Attenuation length of a duct with titanium on its wall, inferred from oxygen readings

From one flow reading and three pressure readings I want to recover how strongly the wall of a duct pumps oxygen, how well the duct conducts, and over what length the pressure decays. I also want to know how each error in the readings reaches each of these quantities.

1. Model and conventions

The duct is a straight round tube of inner diameter D. Oxygen enters at x = 0, and a cap closes the tube at x = L. Freshly deposited titanium lies on the wall as a lengthwise stripe of width w that runs from the inlet to the cap. I work with three premises.

(a) The flow is steady and free-molecular, and the gas has the wall temperature T. The oxygen pressure P(x) is uniform over each cross-section.

(b) A molecule that strikes the titanium is retained for good with a sticking probability α, which is the same at every x and constant during the readings. Molecules that are not retained leave the wall diffusely. The bare wall and the cap neither take up nor release oxygen.

(c) The pressure varies over lengths large compared with D, and the throughput q(x) obeys the local law q = −cP′ with constant c. Throughput is pressure times volume flow, counted positive toward the cap, and a prime means d/dx.

By (c), a section of length ℓ without pumping has the conductance c/ℓ. So c is conductance times length, in m⁴/s.

Molecules of mass m and number density n strike unit area of wall at the rate nv̄/4, where v̄ = √(8k_BT/(πm)) is the mean speed of the Maxwell distribution. A length dx of the duct carries the titanium area w dx. The wall pumping speed per length, in m²/s, is therefore

s = αwv̄/4.   (1)

2. The forward problem

The throughput lost between x and x + dx is sP dx, so q′ = −sP. With the local law this gives

cP″ = sP.   (2)

The solutions are combinations of exp(−x/λ) and exp(x/λ). I define the attenuation length λ, a pumping speed Z and a reduced length u by

λ = √(c/s),   Z = √(cs),   u = L/λ.

No oxygen flows into the cap, so P′(L) = 0. With the inlet pressure P₀ the profile is

P(x) = P₀ cosh[(L − x)/λ]/cosh u.   (3)

I write P₁ for the pressure at x = L/2 and P₂ for the pressure at the cap. The fraction of the inlet pressure that reaches the cap is

τ = P₂/P₀ = 1/cosh u = 1/cosh[L√(s/c)].   (4)

The throughput entering the duct is Q = −cP′(0). Since c/λ = Z,

Q = ZP₀ tanh u.   (5)

Integrating sP from 0 to L gives the same expression, as it must when the stripe takes up all that enters.

Multiplying c and s by a common factor leaves λ and the profile (3) unchanged. Pressure readings by themselves therefore cannot separate c from s. The same factor multiplies Z, so the throughput supplies the missing information.

3. The data

The dimensions, readings and uncertainties are made up for this exercise and rounded as data are. What I infer from them belongs to this model duct and is no measured property of titanium.

The tube has D = 100 mm and L = 2.5 m, the stripe has w = 2.0 mm, and T = 295 K. With m = 32 amu for O₂ the mean speed is 442 m/s. The readings are:

Throughput at x = 0:   Q = 2.0 × 10⁻⁷ Pa m³/s
Pressure at x = 0:   P₀ = 1.61 × 10⁻⁶ Pa
Pressure at x = L/2:   P₁ = 4.01 × 10⁻⁷ Pa
Pressure at x = L:   P₂ = 1.75 × 10⁻⁷ Pa

I describe errors as errors of natural logarithms and quote their standard deviations in percent. Each pressure reading has an error of its own with σ = 2 %. The three gauges also share one calibration error with σ_g = 10 %. The throughput has σ_Q = 3 % and the stripe width has σ_w = 3 %. All these errors have zero mean and are mutually independent, and I treat D, L, T and m as free of error. I propagate errors to first order, and a figure after ± is one standard deviation.

4. Inversion

I use Q, P₀ and P₂ to find the parameters and hold P₁ back as a test. Equation (4) gives

u = arcosh(P₀/P₂),   λ = L/u.   (6)

It also gives tanh u = √(1 − τ²), which turns (5) into

Z = Q/√(P₀² − P₂²).   (7)

The definitions of λ and Z then yield

c = Zλ,   s = Z/λ.   (8)

Because cosh u rises monotonically from 1 for u > 0, any readings with Q > 0 and P₀ > P₂ > 0 determine one positive pair c, s.

My readings give τ = 0.109, u = 2.91 and Z = 0.125 m³/s. Hence

λ = 0.859 m,   c = 0.107 m⁴/s,   s = 0.145 m²/s.

The attenuation length is 8.6 tube diameters.

5. How the errors carry through

Let ε₀, ε₁, ε₂ and ε_Q be the errors of ln P₀, ln P₁, ln P₂ and ln Q. Each of the first three is the sum of the gauge's own error and the shared calibration error.

Differentiating ln cosh u = ln P₀ − ln P₂ gives tanh u δu = ε₀ − ε₂. Since δln λ = −δu/u,

δln λ = −G(ε₀ − ε₂),   with G = 1/(u tanh u).   (9)

Differentiating the logarithm of (7) gives δln Z = ε_Q − (P₀²ε₀ − P₂²ε₂)/(P₀² − P₂²). I introduce H = P₂²/(P₀² − P₂²) = 1/sinh²u and obtain

δln Z = ε_Q − ε₀ − H(ε₀ − ε₂).

By (8), the sum and the difference of these two variations are the errors of c and s:

δln c = ε_Q − ε₀ − (H + G)(ε₀ − ε₂),
δln s = ε_Q − ε₀ − (H − G)(ε₀ − ε₂).   (10)

The shared calibration error cancels in ε₀ − ε₂. It drops out of λ, as does the throughput error, while both enter c and s with full weight. Adding the squares of the independent contributions, I find the variances of ln λ, ln c and ln s, and the covariance C of ln c with ln s:

σ_λ² = 2G²σ²,
σ_c² = σ_Q² + σ_g² + σ²[(1 + H + G)² + (H + G)²],
σ_s² = σ_Q² + σ_g² + σ²[(1 + H − G)² + (H − G)²],
C = σ_Q² + σ_g² + σ²[(1 + H)² + H² − 2G²].   (11)

Here G = 0.346 and H = 0.0120, so σ_λ = 0.98 %, σ_c = 10.8 % and σ_s = 10.5 %. The calibration supplies more than half of each of the last two variances. The inferred parameters are

λ = 0.859 ± 0.008 m,
c = 0.107 ± 0.012 m⁴/s,
s = 0.145 ± 0.015 m²/s.

The correlation coefficient C/(σ_cσ_s) is 0.984, and I need it whenever I combine c and s. From ln λ = (ln c − ln s)/2 the variance of ln λ is (σ_c² + σ_s² − 2C)/4, which reduces to 2G²σ² by (11). Leaving out C would give 7.6 % in place of 0.98 %.

Equation (10) also shows what a short duct can determine. As u → 0, G and H both grow as 1/u², while H − G tends to −2/3. The errors of λ and c then diverge, but δln s tends to ε_Q − (ε₀ + 2ε₂)/3. A duct much shorter than λ still measures its wall pumping speed, although it loses the information on its conductance.

6. Two routes to the sticking probability

The first route solves (1) for α with the inferred s:

α_s = 4s/(wv̄) = 0.66 ± 0.07.   (12)

The variance of its logarithm is σ_s² + σ_w².

The second route needs one more premise. I take c to have Knudsen's value for a long round tube in free-molecular flow with diffuse walls,

c_K = πD³v̄/12 = 0.116 m⁴/s.

The data allow this premise: the inferred c is 0.928 times c_K, and the logarithm of that ratio lies 0.69 standard deviations from zero. Putting s = c_K/λ² into (1), I find that the mean speed cancels:

α_λ = πD³/(3wλ²) = 0.709 ± 0.025.   (13)

The variance of its logarithm is 4σ_λ² + σ_w². This route uses a pressure ratio and lengths, so it is free of the errors of calibration and throughput. Its relative uncertainty is 3.6 %, against 11 % for the first route, and the stripe width now contributes more than the gauges do.

Dividing (12) by (13) gives α_s/α_λ = c/c_K. The agreement of the two sticking probabilities is thus the same test as the agreement of c with c_K, and I count it once.

For a wall coated all round, w = πD, equation (13) would give λ = D/√(3α). With the inferred α_λ that is 0.69 D, shorter than the diameter and contrary to premise (c). At this sticking probability it is the narrowness of the stripe that keeps λ long compared with D.

7. The middle gauge and the cap

By (3), P₁ = P₂ cosh(u/2). With cosh²(u/2) = (1 + cosh u)/2 this becomes a prediction that contains no fitted parameter:

P₁,pred = √[P₂(P₀ + P₂)/2] = 3.95 × 10⁻⁷ Pa.

I define the residual ρ = ln(P₁/P₁,pred). Its error is

δρ = ε₁ − [ε₀ + (1 + 2τ)ε₂]/[2(1 + τ)].

The three coefficients sum to zero, so the shared calibration cancels, and

σ_ρ² = σ²[1 + (1 + (1 + 2τ)²)/(4(1 + τ)²)].   (14)

I find ρ = 1.5 % with σ_ρ = 2.5 %. The middle reading agrees with the model within one standard deviation.

To see what this test can detect, I relax premise (b) and give the cap a pumping speed S, as stray titanium on it would. The end condition becomes −cP′(L) = SP₂. With β = S/Z the solution of (2) is

P(x) = P₂ (cosh[(L − x)/λ] + β sinh[(L − x)/λ]).   (15)

The transmitted fraction is now 1/(cosh u + β sinh u), which reduces to (4) for a cap that does not pump. To first order in β, cosh u + β sinh u equals cosh(u + β). The inversion (6) then returns u + β, and the inferred λ is too short by the fraction β/u.

Inserting (15) into the definition of ρ and expanding to the same order gives

ρ = β tanh(u/2) − (β/2) sinh u/(1 + cosh u) = (β/2) tanh(u/2).

The residual therefore means β = 0.032 ± 0.055, which is compatible with zero. A cap with β equal to this standard deviation would shorten the inferred λ by 1.9 %, more than σ_λ. So the small uncertainty of λ in section 5 rests on the premise of an inert cap.

I can drop that premise by using all three gauges. Every solution of (2) satisfies P₀ + P₂ = 2P₁ cosh(u/2), as the addition theorems show when applied to (15). This gives a second estimate,

u₃ = 2 arcosh[(P₀ + P₂)/(2P₁)],   λ₃ = L/u₃.   (16)

Differentiating as before,

δln λ₃ = −2[(ε₀ + τε₂)/(1 + τ) − ε₁]/[u₃ tanh(u₃/2)].

The calibration cancels again, and the standard deviation of ln λ₃ is

σ₃ = 2σ √[1 + (1 + τ²)/(1 + τ)²]/[u₃ tanh(u₃/2)] = 2.1 %.

The result is λ₃ = 0.869 ± 0.018 m, and (13) turns it into a sticking probability of 0.69 ± 0.04. Independence of the cap costs me a factor of 2.1 in the relative uncertainty of the attenuation length.

8. The best length for another run

I return to the inert cap and ask which L gives the smallest error of λ from (6), at fixed λ and P₀. G falls monotonically with u, so with purely relative errors every increase in length helps. I now give the gauge at the cap an additional, independent zero error with the assumed standard deviation p = 1 × 10⁻⁹ Pa.

With η = p/P₀, this error adds (p/P₂)² = η²cosh²u to the variance of ε₂. Equation (9) then gives

σ_λ(u) = √(2σ² + η²cosh²u)/(u tanh u).   (17)

This diverges both for u → 0 and for u → ∞. Setting its logarithmic derivative to zero gives

η² cosh u sinh u/(2σ² + η²cosh²u) = 1/u + 1/(sinh u cosh u).   (18)

The left side is tanh u times a fraction that increases with u, and it rises from 0 to 1. The right side falls from infinity to 0. There is consequently one root, and it is the minimum.

For my values the root is u = 3.97, which means a duct of length 3.4 m that transmits 3.8 % of its inlet pressure. At that length (17) gives an uncertainty in λ of 0.82 %, against 1.00 % for the present duct with the same zero error.

The plot compares the full uncertainty (17) with what the relative errors and the zero error would each give alone, as functions of u at fixed σ = 2 %, p = 1 × 10⁻⁹ Pa and P₀ = 1.61 × 10⁻⁶ Pa. The relative errors dominate in a short duct, and the zero error takes over beyond u = 4.5, where little pressure reaches the cap. The full curve touches the horizontal line in a shallow minimum at u = 3.97, so I would gain little by lengthening the present duct with its u = 2.91.

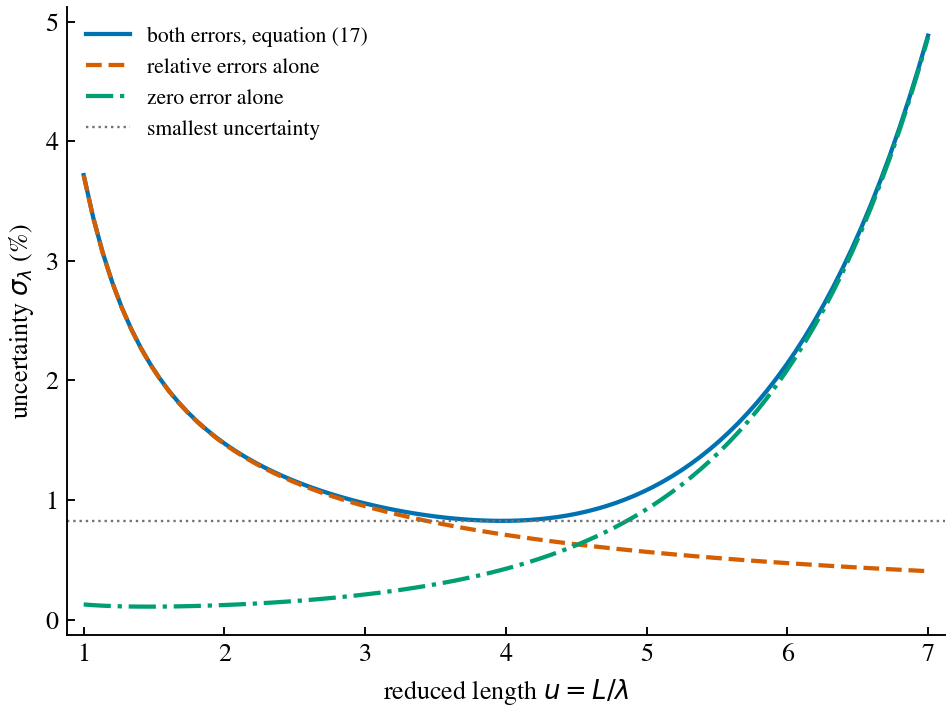

